## How do four rocking angles give the misorientation of an ingot?

I have a (100) germanium ingot that has not been cropped yet. A small flat has been ground on its seed end, where the rotation axis of the stage leaves the crystal. I rock the ingot through the 400 X-ray reflection, note the angle of the peak, turn the ingot by a quarter turn about its axis, and repeat. My four readings are:

| Stage setting | Name | Reading |
|---|---|---|
| start | $W_0$ | 33.57° |
| one quarter turn | $W_{90}$ | 32.91° |
| two quarter turns | $W_{180}$ | 32.73° |
| three quarter turns | $W_{270}$ | 33.40° |

Each reading has a standard deviation of 0.01°, and the zero of the rocking scale is unknown. I was given the formula

$$\delta=\tfrac12\sqrt{(W_0-W_{180})^2+(W_{90}-W_{270})^2}$$

for the tilt between the lattice-plane normal and the rotation axis. Where does it come from, why does the unknown zero drop out, and which way does the lattice lean?

---

## Answer

To first order in the tilt, the peak position is a constant plus a cosine of the stage angle. Opposite readings share the constant and carry the cosine with opposite signs. Half their difference is therefore one component of the tilt, and the other pair gives the perpendicular component. The formula is the length of that two-component vector.

The derivation below first solves the Bragg condition for any tilt that the premises allow, and then takes the small-tilt limit. Angles are in radians until the numerical part.

### Premises and conventions

1. **Crystal.** The illuminated region is a single crystal whose (100) planes have the same unit normal $\mathbf n$, fixed in the ingot, at all four settings. In the diamond structure every atom has an $x$ coordinate that is a multiple of a quarter of the cubic cell edge, so all atoms of the cell scatter in phase in the 400 reflection.
2. **Rotation.** The unit vector $\hat{\mathbf z}$ lies along the rotation axis and points out of the seed end. The stage angle $\varphi$ is counted counter-clockwise as seen by an observer towards whom $\hat{\mathbf z}$ points.
3. **Rocking.** The rocking axis $\hat{\mathbf y}$ is perpendicular to both the incident beam and $\hat{\mathbf z}$. The angle $\omega$ is the glancing angle between the beam and the plane perpendicular to $\hat{\mathbf z}$.
4. **Scale.** The instrument shows $W=\omega+c$, with the same unknown $c$ in all four readings.
5. **Radiation.** The beam is parallel and monochromatic, scattering is elastic, and refraction at the surface is left out of the model. The peak lies where the Bragg condition is met.
6. **Detector.** Its window accepts the diffracted beam at all four settings.
7. **Range.** The Bragg angle $\theta$ lies between $0$ and $\pi/2$, and the tilt satisfies $0\le\delta<\pi/2-\theta$.

Let $\hat{\mathbf x}$ point along the projection of the beam direction onto the plane perpendicular to $\hat{\mathbf z}$, with $\hat{\mathbf x},\hat{\mathbf y},\hat{\mathbf z}$ right-handed. These axes follow the rocking motion but do not turn with the ingot.

### Step 1: the Bragg condition as a scalar product

Let $\mathbf k$ and $\mathbf k'$ be the incident and diffracted wave vectors, and let $\mathbf G=G\mathbf n$ be the reciprocal-lattice vector of the reflection. Diffraction requires $\mathbf k'=\mathbf k+\mathbf G$, and elastic scattering requires $|\mathbf k'|=|\mathbf k|=k$. Squaring the first relation gives

$$k^2=k^2+2\,\mathbf k\cdot\mathbf G+G^2
\quad\Longrightarrow\quad
-\mathbf k\cdot\mathbf G=\tfrac12G^2 .$$

With the beam direction $\mathbf s=\mathbf k/k$, division by $kG$ yields

$$-\mathbf s\cdot\mathbf n=\frac{G}{2k}=\sin\theta .$$

The last equality is Bragg's law, since $G=2\pi/d$ and $k=2\pi/\lambda$ turn $G/(2k)$ into $\lambda/(2d)$, where $d$ is the spacing belonging to the 400 reflection. The condition contains the lattice normal and not the normal of the ground flat. Within these premises, a small error in grinding the flat does not enter the result.

### Step 2: insert the geometry

The beam travels towards the end face, so

$$\mathbf s=\cos\omega\,\hat{\mathbf x}-\sin\omega\,\hat{\mathbf z}.$$

At the starting setting the lattice normal leans away from $\hat{\mathbf z}$ by $\delta$, towards an azimuth $\varphi_0$ counted from $\hat{\mathbf x}$. Turning the ingot by $\varphi$ carries the normal to the azimuth $\psi=\varphi+\varphi_0$:

$$\mathbf n=\sin\delta\cos\psi\,\hat{\mathbf x}+\sin\delta\sin\psi\,\hat{\mathbf y}+\cos\delta\,\hat{\mathbf z}.$$

The Bragg condition becomes

$$\sin\omega\cos\delta-\cos\omega\sin\delta\cos\psi=\sin\theta .$$

### Step 3: solve for the rocking angle

The left side is a sine and a cosine of the same angle $\omega$, so it can be written as one shifted sine. Define $R>0$ and $\eta$ by

$$R\cos\eta=\cos\delta,\qquad R\sin\eta=\sin\delta\cos\psi .$$

Squaring and adding gives $R$, and dividing gives $\eta$:

$$R=\sqrt{1-\sin^2\delta\sin^2\psi},\qquad \eta=\arctan(\tan\delta\cos\psi).$$

The arctangent lies on the right branch because $\cos\delta>0$ makes $\cos\eta$ positive. The Bragg condition is now $R\sin(\omega-\eta)=\sin\theta$.

A solution exists at every azimuth, because $R\ge\cos\delta>\sin\theta$ by premise 7. Within one turn there are two solutions. At zero tilt they are $\omega=\theta$ and $\omega=\pi-\theta$, and the second has the beam arriving from the opposite side. The readings belong to the first:

$$\omega(\varphi)=\arctan(\tan\delta\cos\psi)+\arcsin\frac{\sin\theta}{\sqrt{1-\sin^2\delta\sin^2\psi}} .$$

### Step 4: subtract opposite readings

A half turn replaces $\psi$ by $\psi+\pi$. This reverses $\cos\psi$ and leaves $\sin^2\psi$ unchanged. The arctangent therefore changes sign, while the arcsine keeps its value.

Define two half-differences:

$$A=\tfrac12(W_0-W_{180}),\qquad B=\tfrac12(W_{270}-W_{90}).$$

The constant $c$ and the arcsine cancel in both. At the start $\psi=\varphi_0$, and after three quarter turns $\cos\psi=\sin\varphi_0$. Hence

$$\tan A=\tan\delta\cos\varphi_0,\qquad \tan B=\tan\delta\sin\varphi_0 .$$

Squaring and adding removes the unknown azimuth:

$$\tan^2\delta=\tan^2A+\tan^2B .$$

No small-tilt approximation has been made so far. Neither the Bragg angle nor the scale zero appears, so the wavelength and the lattice parameter are not needed to find the tilt.

### Step 5: take the small-tilt limit

For small angles the tangents may be replaced by their arguments, which gives

$$\boxed{\;\delta\simeq\sqrt{A^2+B^2}=\tfrac12\sqrt{(W_0-W_{180})^2+(W_{90}-W_{270})^2}\;}$$

The order of subtraction in the second bracket is irrelevant to the tilt because the bracket is squared. It does matter for the direction:

$$\cos\varphi_0\simeq\frac{A}{\sqrt{A^2+B^2}},\qquad
\sin\varphi_0\simeq\frac{B}{\sqrt{A^2+B^2}} .$$

Together, the two signs fix the quadrant of $\varphi_0$. One opposite pair alone gives one projection of the tilt: with $A$ known and $B$ unknown, every tilt with the same $\tan\delta\cos\varphi_0$ fits.

**The sinusoid.** Expand the solution of step 3 for small $\delta$ at fixed $\theta$. The arctangent gives $\delta\cos\psi$ up to terms of third order. In the arcsine, $1/R=1+\tfrac12\delta^2\sin^2\psi$ up to terms of fourth order, and the derivative of $\arcsin(\sin\theta\,(1+\epsilon))$ with respect to $\epsilon$ at $\epsilon=0$ is $\tan\theta$. Therefore

$$W(\varphi)=c+\theta+\delta\cos(\varphi+\varphi_0)+\tfrac12\delta^2\tan\theta\,\sin^2(\varphi+\varphi_0)+O(\delta^3).$$

The first-order part is the sinusoid on which the formula rests. The second-order part repeats after half a turn, so it cancels in $A$ and $B$.

**The first correction.** Write $s=\sqrt{A^2+B^2}$, $A=s\cos q$ and $B=s\sin q$. With $\tan^2x=x^2+\tfrac23x^4+\dots$,

$$\tan^2\delta=s^2+\tfrac23s^4(\cos^4q+\sin^4q)+\dots
=s^2+\tfrac23s^4-\tfrac13s^4\sin^2 2q+\dots$$

Insert the trial form $\delta=s-\kappa s^3$ on the left. It gives $s^2+\tfrac23s^4-2\kappa s^4+\dots$, so $\kappa=\tfrac16\sin^2 2q$ and

$$\delta=s-\tfrac16s^3\sin^2 2q+O(s^5).$$

The boxed formula thus overestimates the tilt at third order, unless the tilt lies along one of the two measured directions. There $\sin 2q=0$ and the third-order term vanishes.

### Which instrument errors cancel?

The cancellation requires the offset to be equal in the two readings of a pair. Two departures show what this means.

*Steady drift.* Suppose the readings are taken in order at equal intervals and the offset grows by $r$ from one to the next. Then $A$ is shifted by $-r$ and $B$ by $+r$. A fifth reading after a full turn, $W_{360}$, determines the drift through $W_{360}-W_0=4r$. The corrected components are

$$A+\tfrac14(W_{360}-W_0),\qquad B-\tfrac14(W_{360}-W_0).$$

*An error with a period of one turn.* An offset $e_1\cos\varphi+e_2\sin\varphi$ adds $e_1$ to $A$ and $-e_2$ to $B$. It has the same angular form as a tilt, so these readings cannot separate the two.

### Uncertainty and a consistency check

Let the four reading errors be independent, with equal standard deviation $\sigma$ that is small compared with $\delta$. Each half-difference then has variance $\tfrac14(\sigma^2+\sigma^2)=\tfrac12\sigma^2$. The errors of $A$ and $B$ are independent because the two pairs share no reading. Linearising $s=\sqrt{A^2+B^2}$ gives

$$\mathrm ds=\frac{A\,\mathrm dA+B\,\mathrm dB}{s}
\quad\Longrightarrow\quad
\sigma_\delta=\frac{\sigma}{\sqrt2}.$$

For the azimuth,

$$\mathrm d\varphi_0=\frac{A\,\mathrm dB-B\,\mathrm dA}{s^2}
\quad\Longrightarrow\quad
\sigma_{\varphi_0}=\frac{\sigma}{\sqrt2\,\delta}.$$

Four readings determine three first-order unknowns: the constant $c+\theta$ and the two tilt components. One combination is left as a check:

$$D=W_0+W_{180}-W_{90}-W_{270}.$$

Its first-order terms cancel. The second-order terms of the expansion leave

$$D=\delta^2\tan\theta\,(\sin^2\varphi_0-\cos^2\varphi_0)=-\delta^2\tan\theta\cos2\varphi_0 ,$$

and reading errors give $D$ a standard deviation of $2\sigma$. A value of $D$ many times $2\sigma$ away from this prediction signals that a premise has failed. The reverse does not follow: the one-turn error above drops out of $D$ and can stay undetected.

### How far does the diffracted beam leave the plane?

Division of $\mathbf k'=\mathbf k+\mathbf G$ by $k$ gives the diffracted direction $\mathbf s'=\mathbf s+2\sin\theta\,\mathbf n$. Its component along the rocking axis is $2\sin\theta\sin\delta\sin\psi$. The diffracted beam therefore leaves the plane perpendicular to the rocking axis by at most

$$\arcsin(2\sin\theta\sin\delta)$$

for the small tilts considered here. A detector window that covers this angle on both sides of that plane is wide enough in this direction at every stage setting.

### Your ingot

The boxed formula is homogeneous in the angles, so the readings can be inserted in degrees. The half-differences are

- $A$ = (33.57° − 32.73°)/2 = 0.420°
- $B$ = (33.40° − 32.91°)/2 = 0.245°

The tilt is therefore

$\delta$ = **0.486°**, with a standard deviation of 0.0071°.

The relation with tangents from step 4 lowers this by 4.4 × 10⁻⁶°, which is less than a hundredth of that standard deviation. The small-tilt formula is sufficient for these readings.

Both components are positive, so the azimuth lies in the first quadrant: $\varphi_0$ = 30.3°, with a standard deviation of 0.83°. At the starting setting the outward normal leans towards this azimuth, counted counter-clockwise from $\hat{\mathbf x}$. Turning the stage to 329.7° brings the lean into the plane of the beam and the rotation axis, where the rocking reading is largest.

The rocking reading $W$ is plotted against the stage angle $\varphi$, with your four readings as points and the first-order sinusoid $c+\theta+\delta\cos(\varphi+\varphi_0)$ as the curve. The curve uses $\delta$ = 0.486° and $\varphi_0$ = 30.3° from above, and its constant $c+\theta$ is set to the mean of the readings, 33.15°. The points follow the sinusoid, and the two readings of each opposite pair lie almost equally far above and below the mean.

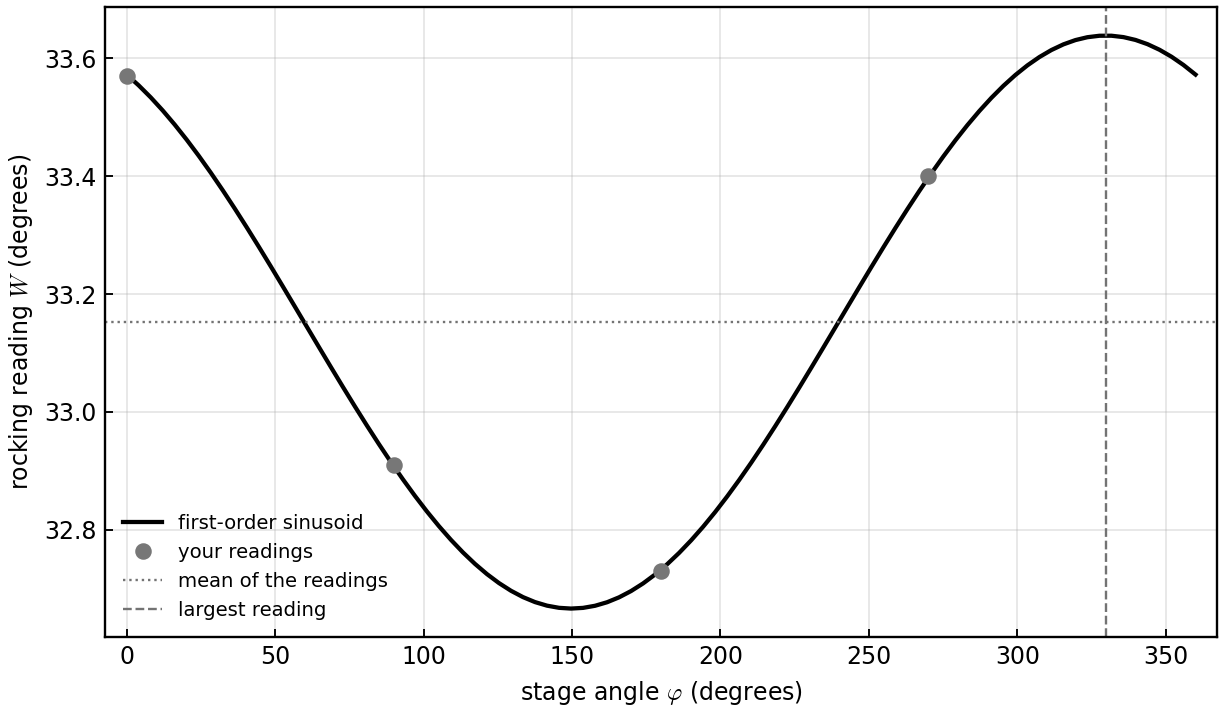

For the check, take an assumed Bragg angle of 33°. The model predicts $D$ = −0.0013°, and the readings give -0.010°. The difference is smaller than the standard deviation $2\sigma$ = 0.020°, so the four readings are consistent with the model. With the same assumed Bragg angle, the diffracted beam leaves the plane perpendicular to the rocking axis by at most 0.53° at any stage setting.

A plane parallel to (100) satisfies $\mathbf n\cdot\mathbf r=\text{constant}$, so its height along the rotation axis changes by $\tan\delta$ per unit length in the direction of the lean. Across a given ingot diameter of 150 mm, a cut parallel to the lattice planes departs from a cut perpendicular to the rotation axis by 1.27 mm from edge to edge. The low edge lies on the side towards which the outward normal leans.